# How many stirred zones, and how fast is silane lost?

## Problem

Dilute SiH₄ flows through an isothermal CVD reactor at steady state. The model is a series of $N$ equal, perfectly stirred zones, with $N$ an integer from 2 to 5. The volumetric flow $Q$ is constant, and silane is lost only at the surface, with flux $k_s c$. The total reactive area is $S$ and the total gas volume is $V$. An inert tracer pulse follows the same flow.

The data below were made for this exercise and rounded. The ± values are hard limits, and $S/V$ is taken as free of error.

| Quantity | Value |
|---|---|
| Mean residence time $t_m$ | 0.80 ± 0.01 s |
| Standard deviation of residence time $\sigma$ | 0.46 ± 0.01 s |
| Silane conversion $X$ | 0.62 ± 0.01 |
| $S/V$ | 2.0 cm⁻¹ |

Find $N$, the loss frequency $b=k_sS/V$, and $k_s$, with their error limits. What would $b$ be if plug flow were assumed?

## Solution

**Step 1: count the zones.** The residence time in one stirred zone is exponentially distributed, with mean $t_m/N$ and variance $(t_m/N)^2$. The $N$ times are independent, so their variances add:

$$\sigma^2=\frac{t_m^2}{N},\qquad N=\left(\frac{t_m}{\sigma}\right)^2 .$$

The data give 3.02. This ratio rises with $t_m$ and falls with $\sigma$, so its limits are 2.83 and 3.24. The one integer between them is $N=3$.

**Step 2: find the loss frequency.** Each zone has area $S/N$, and $t_m=V/Q$. The silane balance for zone $j$ is

$$Qc_{j-1}=Qc_j+k_s\frac{S}{N}c_j ,$$

so each zone divides the concentration by $1+bt_m/N$. Hence

$$1-X=\left(1+\frac{bt_m}{N}\right)^{-N},\qquad b=\frac{N}{t_m}\left[(1-X)^{-1/N}-1\right].$$

With $N=3$, $b=$ 1.43 s⁻¹ and $k_s=b/(S/V)=$ 0.71 cm/s.

**Step 3: carry the errors through.** With $N$ fixed, differentiation gives

$$\delta b=\frac{(1-X)^{-1-1/N}}{t_m}\,\delta X-\frac{b}{t_m}\,\delta t_m .$$

The largest contributions are 0.045 s⁻¹ from $X$ and 0.018 s⁻¹ from $t_m$. Hard limits add in magnitude, so to first order

- $b=$ 1.43 ± 0.06 s⁻¹
- $k_s=$ 0.71 ± 0.03 cm/s

Inserting the extreme data directly gives $b$ from 1.37 to 1.49 s⁻¹.

**Step 4: compare with plug flow.** For any residence-time distribution with mean $t_m$ and the same $b$ for all gas elements, $1-X=\langle e^{-bt}\rangle$. The convex exponential lies on or above its tangent at $t_m$:

$$e^{-bt}\ge e^{-bt_m}\left[1-b(t-t_m)\right].$$

Averaging removes the linear term, which leaves

$$X\le 1-e^{-bt_m},\qquad b\ge -\frac{\ln(1-X)}{t_m}.$$

Plug flow gives equality. Assuming it here would yield $b=$ 1.21 s⁻¹, which is too low. Even its upper data limit, 1.26 s⁻¹, lies below the lower limit from Step 3, so the data errors cannot account for the difference.

Three stirred zones convert less silane than plug flow at every loss frequency in the plot of $X$ against $b$, drawn for $t_m=$ 0.80 s. The measured conversion of 0.62 is therefore reached at $b=$ 1.21 s⁻¹ on the plug-flow curve, but only at 1.43 s⁻¹ on the curve for three zones.

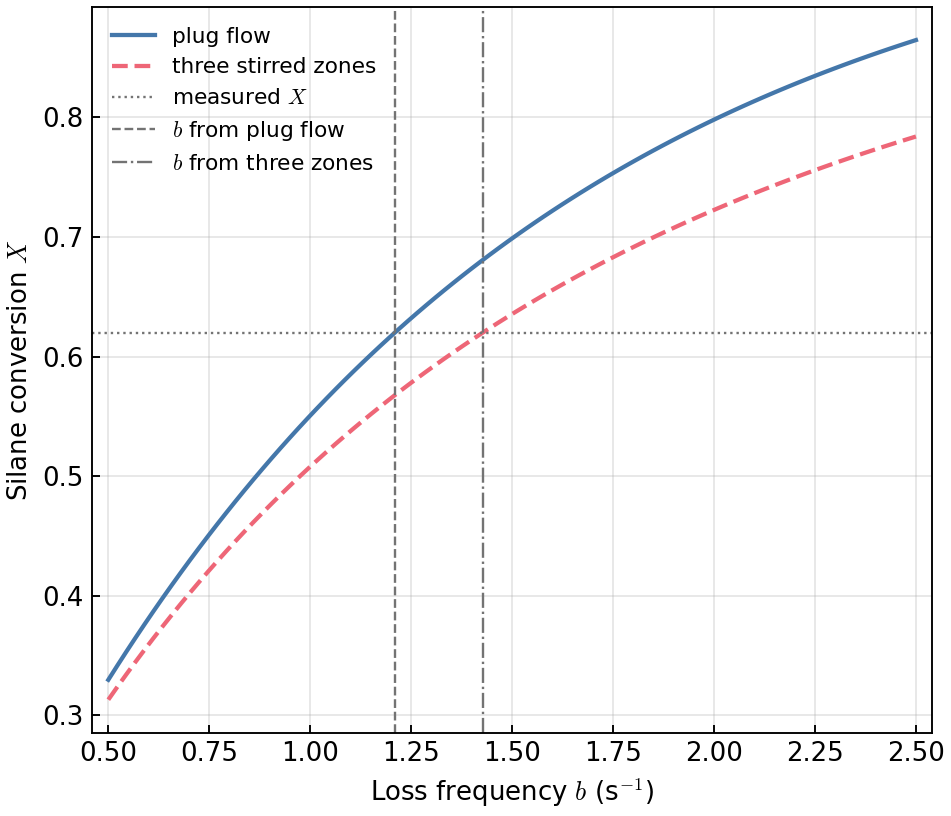

At the inferred $b$, the plug-flow bound on conversion is 0.681, which exceeds the measured $X$ by 0.061. For a narrow spread, the second-order Taylor term estimates this deficit as

$$\tfrac12 b^2\sigma^2e^{-bt_m}.$$

With $\sigma^2=t_m^2/3$ it gives 0.069. The estimate is 14% too high for these three zones, so $b$ is best taken from the full expression in Step 2.